Student: I have inverted the pair distribution function g(r) of one gas at five densities, and I get five different pair potentials. The molecules are the same each time. Which potential is the right one?

Lecturer: That depends on what it must reproduce, so let us fix the premises. Take a model process gas of N identical, classical, spherical molecules in a volume V, in the thermodynamic limit, with density ρ = N/V, temperature T and β = 1/(kT), where k is Boltzmann's constant. Its potential energy is a sum of v(r) over pairs plus a sum of a symmetric function w over triplets, each pair and triplet counted once. Both functions have a finite range, and neither depends on ρ or T. We work to first order in w and keep, for each quantity, the lowest power of ρ at which w enters. What are your data?

Student: They are made for the exercise, and rounded as results of a simulation would be. The temperature is 400 K. I call the pair potential that reproduces g(r) u, and I read it at the separation r₀ = 0.50 nm. Each value has an independent standard error s = 0.01 meV.

ρ (nm⁻³)    u(r₀) (meV)
0.2         −14.90
0.4         −14.83
0.6         −14.72
0.8         −14.65
1.0         −14.55

At the highest density I also have a mean three-body energy per molecule of 0.070 meV, with an independent standard error of 0.002 meV.

Lecturer: We hold that last value back as a check. In our model v has a hard core of assumed diameter σ = 0.40 nm, then a flat well of depth ε out to an assumed radius R = 0.60 nm, and is zero beyond. The term w equals a constant w₀ when all three distances in a triplet are below R, and is zero otherwise. The unknowns are ε and w₀.

Student: Why bring in w at all? A third molecule makes g depend on density even with pair forces.

Lecturer: It does, and the inversion removes that part. Write e(r) = exp(−βv(r)), and e₁₂ for e(r₁₂). In the grand canonical ensemble, with the activity z normalised so that z/ρ → 1 at low density,

ρ = z[1 + z∫(e₁₃ − 1) d³r₃ + …],

ρ²g(r₁₂) = z²e₁₂[1 + z∫(e₁₃e₂₃ exp(−βw) − 1) d³r₃ + …].

Divide the second line by the square of the first and expand in w:

g(r₁₂) = e₁₂[1 + ρ∫(e₁₃ − 1)(e₂₃ − 1) d³r₃ − βρ∫w e₁₃e₂₃ d³r₃].   (1)

The first integral is the effect you mean. Now take a fluid without w but with the pair potential v + δv, where δv is of order ρ. Its prefactor is e₁₂(1 − βδv), while the change in the first integral affects g at order ρ². Equating the two distributions outside the core forces u = v + δv, with

δv(r₁₂) = ρ∫w e₁₃e₂₃ d³r₃ = ρ∫w g₁₃g₂₃ d³r₃.   (2)

The two forms agree to the order kept, because g = e + O(ρ). With w = 0 your five potentials would coincide.

Student: Then u has the right g, and the energy is an average over g. So u gives the right energy too.

Lecturer: Count the terms. The mean potential energy E obeys

E/N = (ρ/2)∫g v d³r + (ρ²/6)∫∫g₃ w d³r₂ d³r₃,

where the triplet distribution g₃ is e₁₂e₁₃e₂₃ at lowest order. Define

J = ∫∫w e₁₂e₁₃e₂₃ d³r₂ d³r₃, so that ∫e δv d³r = ρJ.   (3)

The three-body energy per molecule is then ρ²J/6, which equals (ρ/2)∫g (δv/3) d³r to our order. Hence

E/N = (ρ/2)∫g (v + δv/3) d³r.   (4)

A given pair feels the whole w of each triplet it belongs to, so δv carries w in full. A triplet contains three pairs, so summing δv over pairs counts it three times. The pair average of u therefore exceeds E/N by ρ²J/3. Since (2) leaves no freedom, no pair potential yields both g and, through its pair average, E when J ≠ 0. That is the representability limit.

Student: Then I simulate with v + δv/3 whenever I want the energy.

Lecturer: Equation (4) contains the true g. Your simulation would generate a distribution that differs from it by (2/3)β e δv, so its mean pair energy would differ from E/N by (βρ/3)∫e v δv d³r. What it reproduces is the Helmholtz free energy F. Let Δ denote the change from the fluid with v alone. In first-order thermodynamic perturbation theory, ΔF is the mean of the perturbation in that fluid. For the triplet term, and for a pair potential v + cδv with a constant c, this gives respectively

ΔF/N = ρ²J/6 and ΔF/N = cρ²J/2.   (5)

They agree for c = 1/3. The pressure is P = ρ² ∂(F/N)/∂ρ at fixed T, and J does not depend on ρ, so the true pressure change is ΔP = ρ³J/3.

Student: Equal free energies must give equal pressures. Yet the virial formula with v + δv/3 gives me half of that.

Lecturer: You held the potential fixed while changing the volume. Take any pair potential φ(r; ρ) that depends on the global density N/V. In the configuration integral, scale all positions with the cube root of V. Each separation then changes as dr/dV = (r/3)/V, and the density as dρ/dV = −ρ/V. So P = −∂F/∂V is ρkT minus the mean of the sum over pairs of [(r/3) ∂φ/∂r − ρ ∂φ/∂ρ]/V. The mean of a pair sum of any function A(r) is 2πNρ∫r² g A dr, with r running from 0 to ∞. Therefore

P = ρkT − (2π/3)ρ²∫r³ g (∂φ/∂r) dr + 2πρ³∫r² g (∂φ/∂ρ) dr.   (6)

Here g belongs to the fluid with potential φ, and steps in φ count as limits of smooth functions.

The first two terms are the pressure with the potential frozen. In cρ²J/2, one factor ρ counts the neighbours and the other comes from δv. Freezing δv means differentiating the first factor alone, which gives ΔP = cρ³J/2. The last term of (6), with ∂δv/∂ρ = δv/ρ and (3), adds another cρ³J/2. So the true pressure needs c = 1/3 if you keep the last term and c = 2/3 if you drop it, while the structure needs c = 1.

Student: All of that needs J, an integral over every triangle. I have measured at a single separation.

Lecturer: The model supplies the rest. For σ < r < R, the third molecule contributes to (2) when both its distances lie between σ and R, and there e₁₃e₂₃ = exp(2βε). In bipolar coordinates d³r₃ = (2π/r) r₁₃r₂₃ dr₁₃ dr₂₃. Because R < 2σ, any three lengths between σ and R form a triangle, so the two integrations have independent limits. Each gives D/2, where D = R² − σ². Thus

δv(r) = ρ w₀ exp(2βε) πD²/(2r) for σ < r < R,   (7)

and δv vanishes beyond R. Inserting this in (3) gives

J = π²D³ w₀ exp(3βε).   (8)

Your data should then lie on a straight line, u(r₀) = −ε + bρ, with slope b = w₀ exp(2βε) πD²/(2r₀). A value at one density fixes one combination of ε and b. It takes a second density to separate them.

Student: So I fit a line by least squares. With mean values ρ̄ and ū of the five readings (ρᵢ, uᵢ), and S = Σ(ρᵢ − ρ̄)², I have

b = Σ(ρᵢ − ρ̄)uᵢ/S,   ε = bρ̄ − ū.

Here ρ̄ = 0.60 nm⁻³, ū = -14.730 meV and S = 0.40 nm⁻⁶. That makes b = 0.440 meV nm³ and ε = 14.994 meV. The squared residuals divided by s² sum to 3.6, for three degrees of freedom.

Lecturer: Now solve the expression for b for w₀, and use (8):

w₀ = 2r₀ b exp(−2βε)/(πD²),   J = 2πr₀D b exp(βε).   (9)

We obtain w₀ = 1.47 meV and J = 0.427 meV nm⁶. The triplet term is positive, so it is repulsive.

Student: I distrust any error bar on those. Both formulas contain b and ε, and the two come from the same five points.

Lecturer: They are correlated, so use b and ū as the variables. Both are linear in the data, with variances s²/S and s²/5. Their covariance is proportional to Σ(ρᵢ − ρ̄), which is zero. For small errors, differentiating ε = bρ̄ − ū and (9) gives

dε = ρ̄ db − dū,

dw₀/w₀ = (1/b − 2βρ̄) db + 2β dū,

dJ/J = (1/b + βρ̄) db − β dū.   (10)

In each line the two contributions are uncorrelated and add in quadrature. The standard error of b is 0.016 meV nm³ and that of ū is 0.0045 meV. The results are

ε = 14.994 ± 0.010 meV,

w₀ = 1.47 ± 0.05 meV,

J = 0.427 ± 0.015 meV nm⁶.

Student: My readings are good to better than one part in a thousand. How can w₀ be uncertain by 3.5 percent?

Lecturer: It is carried by the change of u across your density range, and on the fitted line that change is 0.35 meV. The relative error of the slope is 3.6 percent, and it dominates the error of w₀. An offset common to all five readings leaves b unchanged and reaches w₀ through the term 2β dū.

Student: And if your assumed R is wrong?

Lecturer: At fixed data, (9) makes w₀ proportional to D⁻² and J proportional to D. Since dD = 2R dR,

dw₀/w₀ = −(4R²/D) dR/R,   dJ/J = (2R²/D) dR/R.

To linear order, raising R by 1 percent lowers w₀ by 7.2 percent, which exceeds its statistical error, and raises J by 3.6 percent. Our values and error bars are those of the model with the assumed σ and R.

Student: You also linearised in w₀ before knowing its size.

Lecturer: We now have βw₀ = 0.043. If we keep exp(−βw) unexpanded in deriving (1), then w₀ in (7) is replaced by kT[1 − exp(−βw₀)]. The same slope then gives w₀ = 1.50 meV, a shift smaller than one standard error.

Student: Then test the factor of one third on the value we held back.

Lecturer: At the highest density the fit predicts a three-body energy per molecule of ρ²J/6 = 0.071 ± 0.003 meV, against your 0.070 meV. With the two errors added in quadrature, the difference is 0.4 of a standard error. Averaging the full δv over pairs would give 0.214 ± 0.008 meV, which is 18 standard errors away. A simulation with v + δv/3 would miss E/N by −βερ²J/3 = −0.062 meV, because v = −ε wherever e δv is nonzero.

Student: And the pressure?

Lecturer: At that density the true change is ρ³J/3 = 22.8 ± 0.8 kPa. The pair potentials v + cδv give these values of ΔP in kPa, each with the relative error of J, 3.6 percent:

c      without the last term of (6)    with it
1/3    11.4                            22.8
2/3    22.8                            45.6
1      34.2                            68.4

Your inverted potential is the last row. It gives 3/2 of the true change without the density term and three times the true change with it.

Student: So each of my five potentials is right for g at its own density, and none of them gives the energy or the pressure.

Lecturer: Yes, and together they supply what does. Extrapolating u to zero density gives v, and the difference u − v gives δv. The combination v + δv/3 = (2v + u)/3 then yields the energy when averaged over the true g, the free energy when used as a potential, and the pressure when all three terms of (6) are kept.

The pair potential at r₀ = 0.50 nm is plotted against density for T = 400 K, with your five readings and the fitted line u = −ε + bρ, which is the potential that reproduces g. The line for v + δv/3, which gives the free energy, rises with one third of that slope. The two meet only at zero density, at the true pair potential v = −ε = -14.994 meV.

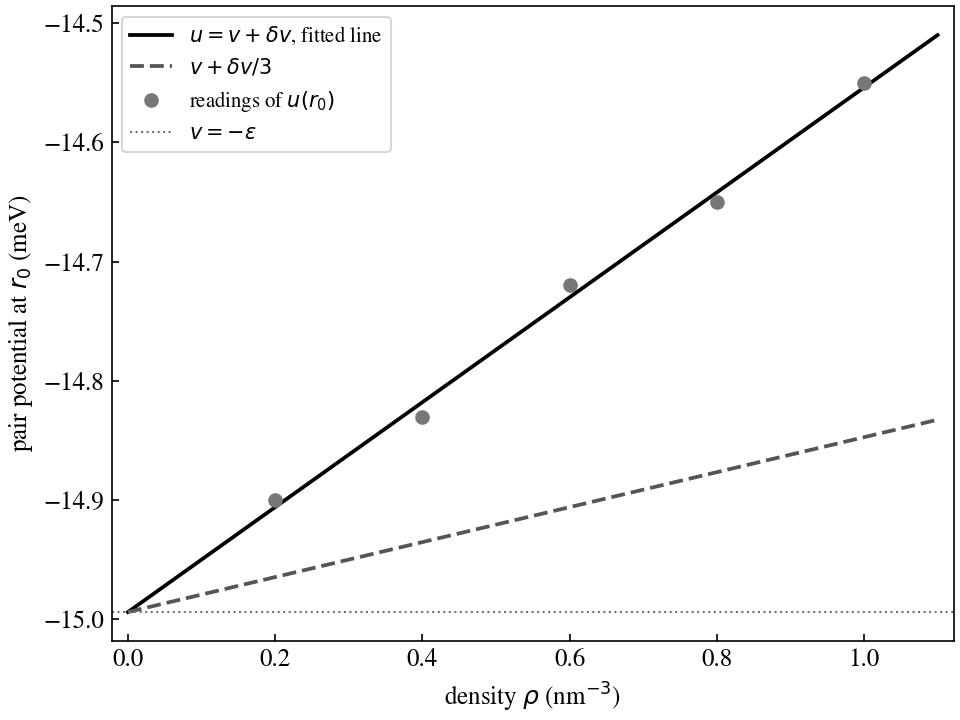

